# How a silicide spike anneal responds to its ramps, dwell and peak

A model cobalt film on silicon forms one silicide layer during its first anneal. The layer starts with zero thickness and grows by diffusion. Cobalt and silicon remain on its two sides throughout, and its growth constant depends only on the present temperature. The thickness $x$ then obeys

$$\frac{d(x^2)}{dt}=K(T),\qquad K(T)=K_0\,e^{-E/(kT)} .$$

Here $T$ is the absolute temperature, $k$ the Boltzmann constant, $E$ the activation energy and $K_0$ a constant. In this convention an isothermal anneal gives $x^2=Kt$, so any numerical factor from the diffusion problem is contained in $K$.

The temperature rises linearly from $T_0$ to the peak $T_p$ at the rate $b_1$, stays there for the dwell $t_d$, and falls linearly to $T_0$ at the rate $b_2$. Both rates are positive magnitudes. Growth is counted from the start of heating to the end of cooling.

## The equivalent time

The equivalent time $t_{eq}$ is the duration of an isothermal anneal at $T_p$ that gives the same thickness. Integrating the growth law over the profile and dividing by $K(T_p)$ gives

$$t_{eq}=\int\frac{K(T(t))}{K(T_p)}\,dt .$$

During the dwell the integrand is 1. On the heating ramp $dt=dT/b_1$. On the cooling ramp the time spent in an interval $dT$ is $dT/b_2$. Therefore

$$t_{eq}=t_d+J\left(\frac1{b_1}+\frac1{b_2}\right),\qquad
J=\int_{T_0}^{T_p} g(T)\,dT,$$

$$g(T)=\exp\left[-\frac Ek\left(\frac1T-\frac1{T_p}\right)\right].$$

The function $g$ is the growth constant relative to its value at the peak. Its derivative is $g'=Eg/(kT^2)$, so $g=(kT^2/E)\,g'$. Integration by parts, with $g(T_p)=1$, yields

$$J=\frac{kT_p^2}{E}-\frac{kT_0^2}{E}\,g(T_0)-\frac{2k}{E}\int_{T_0}^{T_p}T\,g(T)\,dT .$$

Define the ramp window $\Theta$ and the small parameter $\varepsilon$ by

$$\Theta=\frac{kT_p^2}{E},\qquad \varepsilon=\frac{kT_p}{E}.$$

Both subtracted terms are positive, hence $J<\Theta$. Since $T\le T_p$ in the last integral, that term is at most $2\varepsilon J$, which is below $2\varepsilon\Theta$. The result is a two-sided bound:

$$\Theta(1-2\varepsilon)-\frac{kT_0^2}{E}\,g(T_0)<J<\Theta .$$

For a fixed ratio $T_0/T_p<1$, the start term divided by $\Theta$ vanishes as $\varepsilon\to0$, because $g(T_0)=\exp[-(T_p/T_0-1)/\varepsilon]$. Thus $J/\Theta\to1$, and to leading order in $\varepsilon$

$$\boxed{t_{eq}=t_d+\frac{kT_p^2}{E}\left(\frac1{b_1}+\frac1{b_2}\right)}$$

Each ramp counts as the time it needs to cross the window $\Theta$, taken at the full peak rate.

## The starting profile

The profile has fast heating and slow cooling:

| Quantity | Value |
|---|---|
| Start and end temperature $T_0$ | 300 K |
| Peak temperature $T_p$ | 750 K |
| Heating rate $b_1$ | 100 K/s |
| Cooling rate $b_2$ | 10 K/s |
| Dwell $t_d$ | 1 s |
| Activation energy $E$, assumed | 2.0 eV |
| Growth constant $K(T_p)$, assumed | 100 nm²/s |

These values give $\varepsilon=$ 0.0323 and $\Theta=$ 24.2 K. The three contributions to the equivalent time are:

- heating: $\Theta/b_1=$ 0.242 s
- dwell: $t_d=$ 1 s
- cooling: $\Theta/b_2=$ 2.42 s

Their sum is $t_{eq}=$ 3.67 s, and the thickness is $x=\sqrt{K(T_p)\,t_{eq}}=$ 19.1 nm. Cooling supplies the largest contribution and heating the smallest. All thicknesses below belong to this model, since they rest on the assumed $E$ and $K(T_p)$.

## The question

One condition is changed at a time, and the others keep their starting values. What are the sign and size of the change in equivalent time and thickness?

1. The heating rate is doubled.
2. The cooling rate is doubled.
3. The dwell is doubled.
4. The heating and cooling rates are exchanged.
5. The peak temperature is raised by 10 K, at unchanged ramp rates.
6. The activation energy is raised to an assumed 2.2 eV, while $K(T_p)$ keeps its value.

## Prediction by reasoning

**1. Faster heating.** The film crosses the window below the peak in half the time, so the layer becomes thinner. The change removes half of the heating contribution. Since that is the smallest of the three contributions, the effect is small. Even infinitely fast heating could remove no more than the whole heating contribution.

**2. Faster cooling.** The sign is the same, but half of the largest contribution disappears. The ratio of this loss to the loss in case 1 is

$$\frac{\Theta/(2b_2)}{\Theta/(2b_1)}=\frac{b_1}{b_2},$$

which is 10 here. The same relative improvement therefore has more effect on the slower ramp.

**3. Longer dwell.** Every added second at the peak adds one second to the equivalent time. The layer becomes thicker. The gain lies between the losses of cases 1 and 2, because $t_d$ is larger than $\Theta/(2b_1)$ and smaller than $\Theta/(2b_2)$.

**4. Exchanged ramps.** The layer thickness stays the same. Each ramp visits the same temperatures, and the growth law adds increments of $x^2$ regardless of their order. The formula shows this through the symmetric sum $1/b_1+1/b_2$. The conclusion also holds before the leading-order step, because both ramps share the same $J$.

**5. Higher peak.** Two effects have the same sign. The window grows as $T_p^2$, which lengthens the equivalent time slightly. The growth constant at the peak also rises, by the factor

$$\frac{K(T_p+\Delta T)}{K(T_p)}=\exp\left[\frac{\Delta T}{\Theta}\,\frac{T_p}{T_p+\Delta T}\right].$$

The exponent compares the temperature step with $\Theta$, while the widening of the window compares it with $T_p$. Since $\Theta$ is smaller than $T_p$ by the factor $\varepsilon$, the growth constant dominates. The layer becomes thicker.

The equivalent time after this change refers to the new peak. To compare it with the other cases, it must be multiplied by the ratio of growth constants. The product is the equivalent time at the old peak.

**6. Higher activation energy at fixed peak rate.** The growth constant now falls more steeply below the peak, so the ramps contribute less and the layer becomes thinner. The dwell contribution stays the same. The ramp contribution is multiplied by the old $E$ divided by the new $E$, so a modest rise in $E$ has a modest effect.

The condition on $K(T_p)$ matters. If $K_0$ were fixed instead, the same rise in $E$ would multiply the growth constant at the peak by 0.0453.

## Prediction by calculation

For cases 1 to 4 and 6, the growth constant at the peak is unchanged. The new thickness therefore follows from the ratio of equivalent times:

$$\frac{x'}{x}=\sqrt{\frac{t_{eq}'}{t_{eq}}} .$$

**Case 1.** The change in equivalent time is

$$\Delta t_{eq}=\frac{\Theta}{2b_1}-\frac{\Theta}{b_1}=-\frac{\Theta}{2b_1},$$

a loss of 0.121 s.

**Case 2.** The corresponding loss is $\Theta/(2b_2)=$ 1.21 s.

**Case 3.** The gain is the original dwell, 1 s.

**Case 4.** The sum of inverse rates is unchanged, so $\Delta t_{eq}=0$.

**Case 5.** The window becomes 24.9 K, and the equivalent time at the new peak is 3.74 s. The growth constant rises by the factor 1.50. At the old peak, the new profile is therefore equivalent to

$$t_{eq}'=\frac{K(T_p+\Delta T)}{K(T_p)}
\left[t_d+\frac{k(T_p+\Delta T)^2}{E}\left(\frac1{b_1}+\frac1{b_2}\right)\right],$$

or 5.62 s. With this $t_{eq}'$, the square-root formula also applies to case 5.

**Case 6.** The window shrinks to 22.0 K. The equivalent time becomes 3.42 s, a loss of 0.242 s.

The table also gives the changes obtained with the integral $J$ evaluated numerically instead of being replaced by $\Theta$. All times refer to the old peak temperature. The last two columns use the leading-order result.

| Change | $\Delta t_{eq}$, result (s) | $\Delta t_{eq}$, full integral (s) | New $x$ (nm) | Change in $x$ (%) |
|---|---:|---:|---:|---:|
| 1. Heating rate doubled | −0.121 | −0.114 | 18.8 | −1.67 |
| 2. Cooling rate doubled | −1.21 | −1.14 | 15.7 | −18.2 |
| 3. Dwell doubled | +1 | +1 | 21.6 | +12.8 |
| 4. Rates exchanged | 0 | 0 | 19.1 | 0 |
| 5. Peak raised | +1.95 | +1.86 | 23.7 | +23.8 |
| 6. $E$ raised, $K(T_p)$ fixed | −0.242 | −0.216 | 18.5 | −3.36 |

The signs agree with the reasoning in all six cases. For these step sizes, the higher peak has the largest effect, followed by faster cooling and the longer dwell.

Compared with the cooling rate and the dwell, the heating rate barely affects the thickness when each is multiplied by the same factor. The plot shows the leading-order result with one of these conditions varied at a time and the other two at their starting values, for $T_p=$ 750 K, $E=$ 2.0 eV and $K(T_p)=$ 100 nm²/s. The curves meet at the starting profile, and their values at a factor of 2 are those of cases 1 to 3.

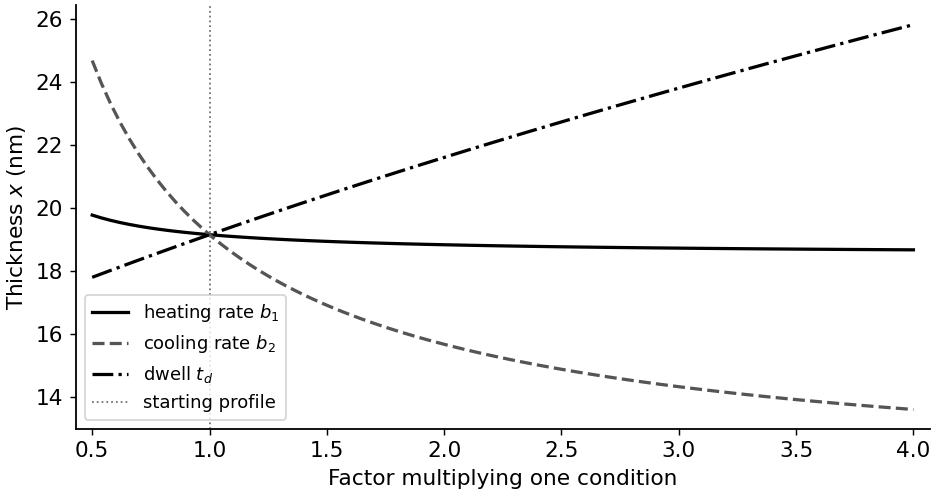

For the starting profile, the full integral gives $t_{eq}=$ 3.51 s. The leading-order value is larger by 0.157 s. This agrees with the two-sided bound on $J$, which limits the excess to 0.172 s.

## Small changes of any condition

The finite steps above can be replaced by logarithmic sensitivities. Let

$$f_1=\frac{\Theta}{b_1t_{eq}},\qquad
f_2=\frac{\Theta}{b_2t_{eq}},\qquad
f_d=\frac{t_d}{t_{eq}} .$$

These are the fractions of the equivalent time due to heating, cooling and dwell, and their sum is 1. Differentiating $\ln x=\tfrac12\ln[K(T_p)t_{eq}]$ gives

$$\frac{\partial\ln x}{\partial\ln b_1}=-\frac{f_1}{2},\qquad
\frac{\partial\ln x}{\partial\ln b_2}=-\frac{f_2}{2},\qquad
\frac{\partial\ln x}{\partial\ln t_d}=\frac{f_d}{2}.$$

For the peak temperature, with $K_0$ and $E$ fixed,

$$\frac{\partial\ln x}{\partial\ln T_p}
=\frac12\left[\frac{E}{kT_p}+2(f_1+f_2)\right].$$

For the activation energy, with $K(T_p)$ fixed,

$$\frac{\partial\ln x}{\partial\ln E}=-\frac{f_1+f_2}{2}.$$

| Condition | Sensitivity of $\ln x$ |
|---|---:|
| $\ln b_1$ | −0.0331 |
| $\ln b_2$ | −0.331 |
| $\ln t_d$ | +0.136 |
| $\ln T_p$ | +16.2 |
| $\ln E$ at fixed $K(T_p)$ | −0.364 |

The factor $\tfrac12$ comes from parabolic growth: a small relative change in equivalent time causes half that relative change in thickness.

The peak sensitivity can be expressed as dwell time. A small rise $\delta T$ of the peak has the same effect on $x$ as an added dwell

$$\delta t_d=\left[\frac{E}{kT_p}+2(f_1+f_2)\right]\frac{t_{eq}}{T_p}\,\delta T .$$

For the starting profile this is 0.158 s of dwell per kelvin.

## Restoring the thickness after a cooling change

If the cooling rate doubles, the original thickness returns when the dwell is lengthened by the lost time, $\Theta/(2b_2)$. The new dwell is 2.21 s.

Now let the cooling rate fall to half its starting value. The cooling contribution grows by $\Theta/b_2=$ 2.42 s. This exceeds the entire original dwell of 1 s, so shortening the dwell cannot restore the thickness. Even with no dwell, the equivalent time exceeds its target by 1.42 s.

A lower peak can remove this excess. Let the dwell be zero and write the new peak as $vT_p$. Equal thickness requires

$$\exp\left[-\frac1\varepsilon\left(\frac1v-1\right)\right]
v^2\,\Theta\left(\frac1{b_1}+\frac2{b_2}\right)=t_{eq}.$$

The exponential accounts for the smaller growth constant at the new peak, and $v^2$ for the narrower window. The left side rises steadily with $v$, so there is one solution. It gives a new peak of 742.6 K, which is 7.40 K below the old one.

Thus, at half the cooling rate, the original thickness is reached by removing the dwell and lowering the peak by this amount.